## Fowler–Nordheim injection into the gate oxide of a SiC device

A strong field tilts the conduction-band edge of a gate oxide until it crosses the energy of the electrons in the electrode next to it. Electrons then tunnel through a triangular barrier into the oxide conduction band. The derivation below gives the current density as a function of the oxide field for an emitter that meets the premises below. Under positive gate bias the emitter is n-type SiC, and the barrier is that of the SiC/SiO$_2$ interface. Under negative gate bias the emitter is the gate, and the barrier is that of the gate/SiO$_2$ interface.

### Premises and conventions

The elementary charge $q$ is positive, $F>0$ is the magnitude of the oxide field, and $J>0$ is the magnitude of the current density. The coordinate $x$ runs from the emitter surface at $x=0$ into an oxide of thickness $d$. Energies $\varepsilon$ are measured from the emitter Fermi level.

1. The emitter has one isotropic parabolic conduction band of mass $m_e$, flat up to the interface. At zero temperature it is filled from its edge at $-\eta$ up to $\varepsilon=0$, with $\eta>0$.
2. The oxide has an isotropic parabolic conduction band of mass $m_{ox}$. It holds no charge, and image forces are left out. Its band edge is therefore
$$U(x)=\phi-qFx ,$$
where the energy $\phi$ is the barrier height above the emitter Fermi level.
3. The interface is smooth, so the total energy $\varepsilon$ and the wave vector $\mathbf k$ parallel to the interface are conserved.
4. The transmission probability is the WKB exponential with unit prefactor, and no electrons return from the far side.

### Transmission through the triangle

In the oxide, an electron with energy $\varepsilon$ and parallel wave number $k=|\mathbf k|$ has an imaginary normal wave number $i\kappa$. It satisfies
$$\varepsilon=U(x)+\frac{\hbar^2k^2}{2m_{ox}}-\frac{\hbar^2\kappa^2}{2m_{ox}} .$$
Define two non-negative energies and their sum,
$$a=-\varepsilon,\qquad b=\frac{\hbar^2k^2}{2m_{ox}},\qquad u=a+b .$$
Solving for $\kappa$ gives
$$\kappa(x)=\frac{\sqrt{2m_{ox}}}{\hbar}\,\sqrt{\phi+u-qFx} .$$
The electron thus sees a barrier of height $\phi+u$, which ends at the turning point $x_t=(\phi+u)/(qF)$. The barrier is a full triangle if $x_t\le d$, that is, if
$$\phi+u\le qFd .$$
This condition is assumed for all occupied states. The WKB exponent is then
$$2\int_0^{x_t}\kappa\,dx=\frac{2\sqrt{2m_{ox}}}{\hbar}\cdot\frac{2(\phi+u)^{3/2}}{3qF}=\frac{4\sqrt{2m_{ox}}}{3q\hbar F}(\phi+u)^{3/2}.$$
With the abbreviation
$$B=\frac{4\sqrt{2m_{ox}}\;\phi^{3/2}}{3q\hbar}$$
the transmission probability becomes
$$T(u)=\exp\!\left[-\frac BF\left(1+\frac u\phi\right)^{3/2}\right].$$

### Summing over the emitter states

Including spin, the density of states in wave-vector space is $2/(2\pi)^3=1/(4\pi^3)$ per unit volume. An electron moves towards the oxide with normal velocity $v_x=\hbar^{-1}\partial\varepsilon/\partial k_x$. At fixed $\mathbf k$ this means $v_x\,dk_x=d\varepsilon/\hbar$, so that
$$J=\frac{q}{4\pi^3\hbar}\int d^2k\int d\varepsilon\;T .$$
The integrand does not depend on the direction of $\mathbf k$. Hence $d^2k=\pi\,d(k^2)=(2\pi m_{ox}/\hbar^2)\,db$, and
$$J=\frac{q\,m_{ox}}{2\pi^2\hbar^3}\iint_D da\,db\;T(a+b) .$$

The domain $D$ contains the occupied states. In the emitter, $\varepsilon=-\eta+\hbar^2(k_x^2+k^2)/(2m_e)$. The requirement $k_x^2\ge0$ then reads
$$a+\rho b\le\eta,\qquad \rho=\frac{m_{ox}}{m_e},$$
together with $a\ge0$ and $b\ge0$.

Since $T$ depends on $a$ and $b$ through their sum, change variables from $(a,b)$ to $(u,b)$. The Jacobian is 1. Let $\ell(u)$ be the length of the interval of $b$ that belongs to $D$ at given $u$. Then
$$J=\frac{q\,m_{ox}}{2\pi^2\hbar^3}\int_0^\infty \ell(u)\,T(u)\,du .$$
Two properties of $\ell$ are needed:

- Because $0\le b\le u$, the length obeys $\ell(u)\le u$.
- If $u\le u_0=\min(\eta,\eta/\rho)$, the whole segment from $(a,b)=(u,0)$ to $(0,u)$ lies in $D$, and $\ell(u)=u$.

### The leading law

For small $u/\phi$ the exponent expands as
$$\frac BF\left(1+\frac u\phi\right)^{3/2}=\frac BF+\frac u\delta+\frac{u^2}{4\phi\delta}+\dots,$$
with the energy scale
$$\delta=\frac{2\phi F}{3B}=\frac{q\hbar F}{2\sqrt{2m_{ox}\phi}} .$$
Write $u=\delta v$ and separate the factor $\delta^2e^{-B/F}$ from the integral:
$$J=\frac{q\,m_{ox}\delta^2}{2\pi^2\hbar^3}\,e^{-B/F}\,R,$$
$$R=\int_0^\infty\frac{\ell(\delta v)}{\delta}\exp\!\left\{-\frac BF\left[\left(1+\frac{\delta v}{\phi}\right)^{3/2}-1\right]\right\}dv .$$

The function $(1+\xi)^{3/2}$ is convex, so it lies on or above its tangent $1+3\xi/2$. The exponential in $R$ is therefore at most $e^{-v}$. With $\ell(\delta v)\le\delta v$, the integrand is at most $ve^{-v}$, whose integral is 1. Hence $R\le1$.

Now let $F\to0$ at fixed $\phi$ and $\eta$, with $d$ large enough to keep the triangle complete. Then $\delta\to0$, and at each fixed $v$ the integrand tends to $ve^{-v}$. By dominated convergence $R\to1$. Inserting $\delta^2=q^2\hbar^2F^2/(8m_{ox}\phi)$ gives the Fowler–Nordheim law
$$\boxed{J_{FN}=A F^2e^{-B/F},\qquad A=\frac{q^3}{16\pi^2\hbar\,\phi},\qquad B=\frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3q\hbar}}$$

The oxide mass has cancelled from $A$. The full WKB current of the model is $J=R\,J_{FN}$, so the law is its leading form at low field and an upper bound at every field that keeps the triangle complete.

The first correction follows from the quadratic term of the exponent. Its contribution to $R$ is
$$-\frac{\delta}{4\phi}\int_0^\infty v^3e^{-v}\,dv=-\frac{3\delta}{2\phi}=-\frac FB .$$
The finite filling of the band changes $R$ by at most the tail of $ve^{-v}$ beyond $s_0=u_0/\delta$, which is $(1+s_0)e^{-s_0}$. Since $s_0\propto1/F$, this part vanishes faster than any power of $F$. Therefore
$$R=1-\frac FB+O\!\left(\frac{F^2}{B^2}\right)\qquad(F\to0).$$

### Allowed field and barrier height

**Equal exponent.** Suppose that the permitted injection is specified by a fixed value $\Gamma=B/F$ of the exponent. The allowed field is
$$F_\Gamma=\frac B\Gamma\propto\sqrt{m_{ox}}\;\phi^{3/2}.$$
For two emitters on the same oxide, labelled g for the gate and S for SiC, the mass cancels:
$$\frac{F_{\Gamma,S}}{F_{\Gamma,g}}=\left(\frac{\phi_S}{\phi_g}\right)^{3/2}.$$

**Equal current.** If instead a current density $J_0$ is specified, the prefactor takes part. Set $y=B/(2F)$ in $J_0=AF^2e^{-B/F}$ and take the square root:
$$y\,e^{y}=z,\qquad z=\frac B2\sqrt{\frac A{J_0}} .$$
The left side increases with $y>0$, so there is one positive solution, $y=W(z)$, where $W$ is the principal branch of the Lambert function. The field is
$$F_J=\frac{B}{2W(z)} .$$
Since $B\propto\phi^{3/2}$ and $A\propto1/\phi$, the argument $z$ is proportional to $\phi$ at fixed $J_0$ and $m_{ox}$. With $d\ln W/d\ln z=1/(1+W)$ this gives
$$\frac{d\ln F_J}{d\ln\phi}=\frac32-\frac1{1+W(z)} .$$
The field at equal current thus depends on the barrier less steeply than $\phi^{3/2}$, and it approaches that power as $W=B/(2F)$ grows.

**Sensitivity to the field.** Differentiating the law at fixed barrier gives
$$\frac{d\ln J_{FN}}{d\ln F}=2+\frac BF .$$

### Illustration: a polysilicon gate under negative bias

Consider a model n-type polysilicon gate on 50 nm of SiO$_2$. The gate is negative, and the voltage across the oxide has the magnitude 40 V. The gate is the emitter, so its barrier $\phi_g$ determines the current. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| gate barrier $\phi_g$ | 3.1 eV |
| SiC barrier $\phi_S$, for comparison | 2.7 eV |
| oxide mass $m_{ox}$, in free-electron masses | 0.4 |
| gate mass $m_e$, in free-electron masses | 0.3 |
| filled depth $\eta$ of the gate band | 0.3 eV |

**Field and exponent.** The oxide field is $F=V_{ox}/d=$ 0.800 V/nm. The law has $B=$ 23.6 V/nm, hence $B/F=$ 29.5. The energy scale is $\delta=$ 70.1 meV. Here $\rho>1$, so the largest $u$ in $D$ is $\eta$. The sum $\phi_g+\eta$ is smaller than $qFd$, and the triangle is complete for every occupied state.

**Current density.** With $A=$ 4.97 × 10⁻⁷ A/V$^2$ the law gives
$J_{FN}=$ 5.03 × 10⁻⁶ A/cm$^2$.

**Full WKB integral.** For $\rho>1$, the condition $a+\rho b=u+(\rho-1)b\le\eta$ limits $b$ to $(\eta-u)/(\rho-1)$. Consequently
$$\ell(u)=\begin{cases}u,&0\le u\le\eta/\rho,\\[2pt](\eta-u)/(\rho-1),&\eta/\rho\le u\le\eta,\end{cases}$$
and $\ell=0$ beyond $\eta$. Numerical integration yields $R=$ 0.863, so the current density of the model is $J=RJ_{FN}=$ 4.34 × 10⁻⁶ A/cm$^2$.

**Sensitivity.** The logarithmic slope of the law is $2+B/F=$ 31.5. A small relative change of the oxide field is multiplied by this number in the relative change of $J_{FN}$.

**Comparison with injection from SiC.** Reverse the field so that SiC emits, and apply the leading law with $\phi_S$ and the same oxide mass. At the same field magnitude, $J_{FN}$ is larger by the factor
$$\frac{\phi_g}{\phi_S}\exp\!\left(\frac{B_g-B_S}{F}\right),$$
which equals 286. To restore the exponent of the gate case, the field must be lowered to $F(\phi_S/\phi_g)^{3/2}=$ 0.650 V/nm. To restore the current density $J_{FN}$ of the gate case, the Lambert formula gives 0.656 V/nm. The second field is the higher one: at the first field the exponents are equal, but the factor $AF^2$ for SiC is smaller than that for the gate, so equal current requires a smaller exponent $B/F$.

The plot below shows the leading law $J_{FN}$ against the oxide field for the two emitters, with barriers $\phi_g=$ 3.1 eV and $\phi_S=$ 2.7 eV and the same oxide mass of 0.4 free-electron masses. The vertical distance between the curves is the current ratio at equal field, and it shrinks as the field rises. Along the horizontal line, the SiC curve reaches the current density of the gate case at 0.656 V/nm instead of 0.800 V/nm.

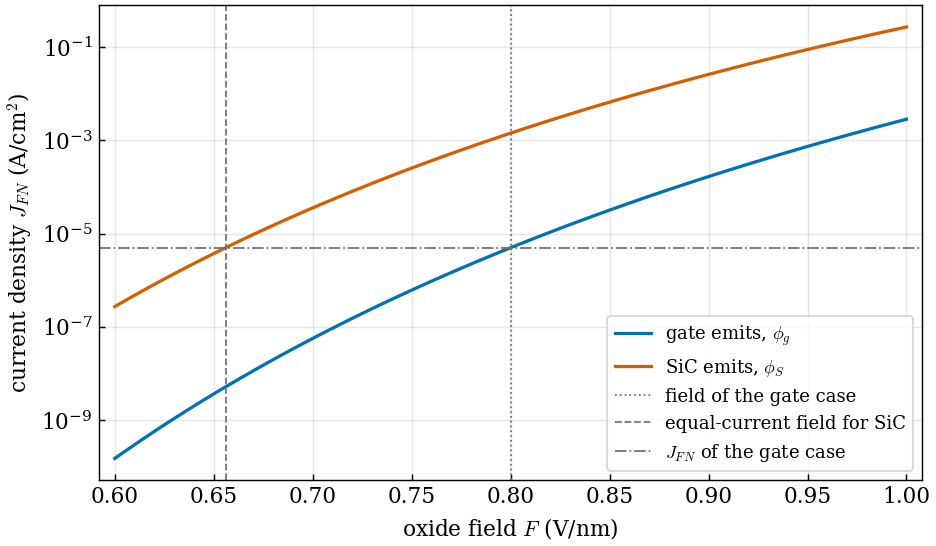

